# Effective $d_{33}$ of a truncated pyramid

A truncated pyramid has square end faces of sides $a_1<a_2$ and height $t$. An axial force strains the narrow end more than the wide end, so the body contains a strain gradient. Through flexoelectricity this gradient produces a polarisation, although the material has no piezoelectric coefficient. The aim is to express that response as an effective piezoelectric coefficient.

Cover the text below each **Predict** prompt, write down your own answer, and then read on.

## Premises and conventions

**Geometry.** The $z$ axis runs from the large face at $z=0$ to the small face at $z=t$. The side of the square cross-section falls linearly:

$$a(z)=a_2-(a_2-a_1)\frac{z}{t},\qquad A(z)=a(z)^2 .$$

**Force.** $F$ is the axial force, positive in tension and negative in compression. The body is in static equilibrium, body forces are absent, and the side walls transmit no axial force.

**Elasticity.** The model is one-dimensional: the displacement is along $z$ and depends on $z$ alone. The axial strain $S(z)$ is then the one nonzero strain component. The lateral stresses that hold the lateral strains at zero are taken to be supplied without any axial force. The material is uniform, and either isotropic or cubic with a cube axis along $z$. The axial stress $T$ therefore obeys

$$T=c_{11}S .$$

Electrical contributions to the stress are left out of the model.

**Polarisation.** The material is centrosymmetric, so it has no linear piezoelectric term. With susceptibility $\chi$, axial field $E$ and flexoelectric coefficient $\mu_{11}$, the axial polarisation is

$$P=\varepsilon_0\chi E+\mu_{11}\frac{dS}{dz}.$$

Here $\mu_{11}$ is the polarisation per unit strain gradient at zero field, and $\chi$ and $\mu_{11}$ are uniform.

**Electrodes.** Both end faces carry electrodes, and these are short-circuited. The electric quantities are uniform over each cross-section, there is no free charge inside the body, and no electric flux leaves through the side walls.

## Step 1: from force to strain

**Predict:** Which quantity stays the same from one cross-section to the next, the stress or the force?

Consider a thin slice between $z$ and $z+dz$. Its two cut faces carry the only axial forces that act on it, so equilibrium requires

$$T(z+dz)A(z+dz)-T(z)A(z)=0 .$$

The product $TA$ is therefore independent of $z$. At the end faces it equals the applied force, so it is the force that stays the same:

$$T(z)=\frac{F}{a(z)^2}.$$

Dividing by the stiffness gives the strain:

$$S(z)=\frac{F}{c_{11}a(z)^2}.$$

At the two ends this becomes

$$S(0)=\frac{F}{c_{11}a_2^2},\qquad S(t)=\frac{F}{c_{11}a_1^2}.$$

Since $a_1<a_2$, the strain has its larger magnitude at the small face.

## Step 2: the local gradient

**Predict:** The side length varies linearly with $z$. Is the strain gradient then uniform?

Differentiate the strain with the chain rule, using $da/dz=-(a_2-a_1)/t$:

$$\frac{dS}{dz}=-\frac{2F}{c_{11}a^3}\frac{da}{dz}
=\frac{2F(a_2-a_1)}{c_{11}t\,a(z)^3}.$$

The gradient is not uniform. It varies as $1/a^3$, so its value at the small face is $(a_2/a_1)^3$ times its value at the large face. If $a_2=2a_1$, that ratio is 8.

## Step 3: the mean gradient

**Predict:** Do you need to integrate $1/a^3$ to find the height average?

The fundamental theorem of calculus makes that unnecessary, because the average of a derivative is the end-to-end difference divided by the length:

$$G\equiv\frac1t\int_0^t\frac{dS}{dz}\,dz=\frac{S(t)-S(0)}{t}.$$

Insert the two end strains:

$$G=\frac{F}{c_{11}t}\left(\frac1{a_1^2}-\frac1{a_2^2}\right).$$

Over a common denominator this is

$$\boxed{G=\frac{F(a_2^2-a_1^2)}{c_{11}a_1^2a_2^2t}}.$$

For a straight prism, $a_1=a_2$ and the mean gradient vanishes. For tension it is positive along the chosen axis, and for compression it is negative.

## Step 4: the mean polarisation

The local gradient varies with height, so the local field need not vanish even though the electrodes are short-circuited.

**Predict:** Does this internal field change the height average of the polarisation?

Average the polarisation law over the height:

$$\bar P=\frac{\varepsilon_0\chi}{t}\int_0^tE\,dz+\frac{\mu_{11}}{t}\int_0^t\frac{dS}{dz}\,dz .$$

The first integral is the voltage between the electrodes, up to sign. The short circuit makes it zero. The second term is $\mu_{11}G$, and so

$$\bar P=\mu_{11}G=\frac{\mu_{11}F(a_2^2-a_1^2)}{c_{11}a_1^2a_2^2t}.$$

The internal field redistributes polarisation along the height but leaves this average unchanged.

## Step 5: the effective coefficient

An effective coefficient needs a reference body. Take a homogeneous piezoelectric prism with cross-section $a_2^2$, short-circuited and loaded by the same force $F$. Its stress is $F/a_2^2$, its field is zero, and its polarisation is $d_{33}F/a_2^2$.

Define $d_{33}^{\mathrm{eff}}$ as the coefficient that gives this prism the mean polarisation of the pyramid:

$$d_{33}^{\mathrm{eff}}\equiv\frac{\bar P}{F/a_2^2}.$$

**Predict:** Which of the two areas in the denominator of $\bar P$ will cancel?

Substitution gives

$$d_{33}^{\mathrm{eff}}
=\frac{a_2^2}{F}\,
\frac{\mu_{11}F(a_2^2-a_1^2)}{c_{11}a_1^2a_2^2t}.$$

The force and the large-face area cancel:

$$\boxed{d_{33}^{\mathrm{eff}}=\frac{\mu_{11}(a_2^2-a_1^2)}{c_{11}a_1^2t}}.$$

Changing tension into compression reverses both $\bar P$ and the stress, so the coefficient keeps its sign. Reversing the $z$ axis reverses the polarisation component but not the axial stress, so the coefficient changes sign. The formula as written belongs to an axis pointing from the large face to the small one.

## Step 6: the charge that flows

For the reference prism, the charge per force equals $d_{33}$.

**Predict:** Does the pyramid also deliver a charge $d_{33}^{\mathrm{eff}}F$?

To find out, use the electric displacement:

$$D=\varepsilon_0E+P=\varepsilon E+\mu_{11}\frac{dS}{dz},
\qquad \varepsilon=\varepsilon_0(1+\chi).$$

Let $Q$ be the free charge on the large electrode. By Gauss's law, with no interior free charge and no flux through the side walls, the same flux crosses every section:

$$D(z)a(z)^2=Q .$$

Solve for the field:

$$E(z)=\frac1\varepsilon\left[\frac{Q}{a(z)^2}-\mu_{11}\frac{dS}{dz}\right].$$

The short circuit requires the integral of $E$ over the height to vanish. Hence

$$Q\int_0^t\frac{dz}{a(z)^2}=\mu_{11}[S(t)-S(0)]=\mu_{11}Gt .$$

For the remaining integral, change the variable from $z$ to $a$, with $dz=-t\,da/(a_2-a_1)$. The minus sign is absorbed by exchanging the limits:

$$\int_0^t\frac{dz}{a(z)^2}
=\frac{t}{a_2-a_1}\int_{a_1}^{a_2}\frac{da}{a^2}
=\frac{t}{a_2-a_1}\left(\frac1{a_1}-\frac1{a_2}\right)
=\frac{t}{a_1a_2}.$$

The charge is therefore $Q=\mu_{11}Ga_1a_2$. Dividing by the force gives

$$\frac QF=\frac{\mu_{11}(a_2^2-a_1^2)}{c_{11}a_1a_2t}
=\frac{a_1}{a_2}\,d_{33}^{\mathrm{eff}}.$$

So the answer is no. The area that converts mean polarisation into charge is $a_1a_2$, not $a_2^2$. Because $a_1<a_2$, the charge per force is smaller in magnitude than $d_{33}^{\mathrm{eff}}$. The two coefficients answer different questions: one matches a mean polarisation, the other a collected charge.

**Check the internal field.** Substituting $Q$ and the local gradient into $E(z)$ gives

$$E(z)=\frac{\mu_{11}F(a_2-a_1)}{\varepsilon c_{11}t\,a(z)^2}
\left[\frac1{a_1}+\frac1{a_2}-\frac2{a(z)}\right].$$

At the large face the bracket is $1/a_1-1/a_2$, which is positive. At the small face it is $1/a_2-1/a_1$, which is negative. The field thus changes sign inside the body, as a nonzero continuous field with zero integral must.

## Step 7: scaling with size

Now multiply $a_1$, $a_2$ and $t$ by the same positive factor $\lambda$. The shape is fixed, and so are the material coefficients.

**Predict:** At fixed force, what power of $\lambda$ governs the mean gradient? What power governs the effective coefficient?

In $G$, the numerator contains two powers of length and the denominator five. At fixed force,

$$G\to\lambda^{-3}G .$$

The reference stress $F/a_2^2$ scales as $\lambda^{-2}$. The coefficient is $\mu_{11}G$ divided by this stress, so

$$d_{33}^{\mathrm{eff}}\to\frac{d_{33}^{\mathrm{eff}}}{\lambda}.$$

The same conclusion follows from the side ratio $r=a_2/a_1$:

$$d_{33}^{\mathrm{eff}}=\frac{\mu_{11}}{c_{11}}\,\frac{r^2-1}{t}.$$

At fixed shape $r$ is constant and $t$ carries the whole size dependence. The charge per force differs by the constant factor $1/r$, so it too scales inversely with size.

How far do the two coefficients move apart as the taper becomes stronger? The plot shows $d_{33}^{\mathrm{eff}}$ and $Q/F$ against the side ratio $r$, both in units of $\mu_{11}/(c_{11}t)$, with the height and the material coefficients held fixed. Both start from zero at the straight prism, but $d_{33}^{\mathrm{eff}}$ climbs ever more steeply while the slope of $Q/F$ decreases, so the gap between them widens.

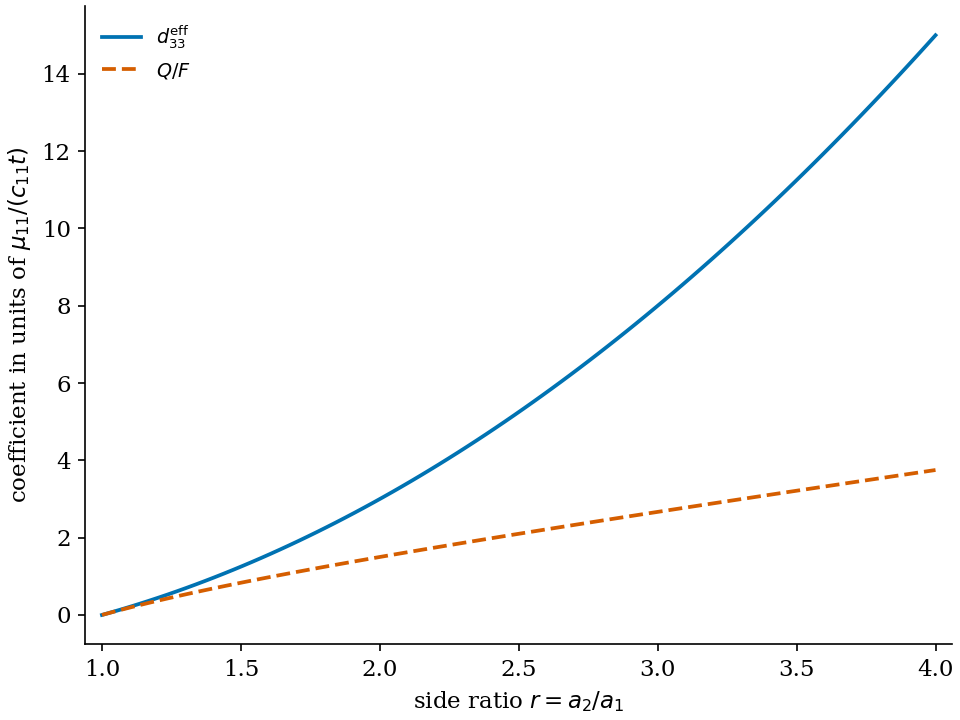

## Numerical illustration: a millimetre BST pyramid

Consider a model pyramid of barium strontium titanate (BST), treated as centrosymmetric, with $a_1=$ 1 mm, $a_2=$ 2.5 mm and $t=$ 1 mm. The assumed material parameters are $\mu_{11}=$ 10⁻⁴ C/m and $c_{11}=$ 150 GPa. A compressive load of magnitude 10 N acts along the axis, so $F$ is negative.

**Predict:** Before calculating, decide the signs of the strain, the mean gradient and the effective coefficient.

The end strains are

- at the small face, $S(t)=$ −6.67 × 10⁻⁵;
- at the large face, $S(0)=$ −1.07 × 10⁻⁵.

Their difference divided by the height gives $G=$ −0.0560 m⁻¹. Multiplication by $\mu_{11}$ gives $\bar P=$ −5.60 × 10⁻⁶ C/m². The strain, gradient and polarisation are all negative.

The reference stress on the large face is −1.60 MPa. Dividing $\bar P$ by this stress gives a positive coefficient:

$d_{33}^{\mathrm{eff}}=$ **3.50 × 10⁻¹² C/N**.

The charge per force is smaller by the factor $a_1/a_2$, namely $Q/F=$ 1.40 × 10⁻¹² C/N. Both coefficients are results of the model with its assumed parameters.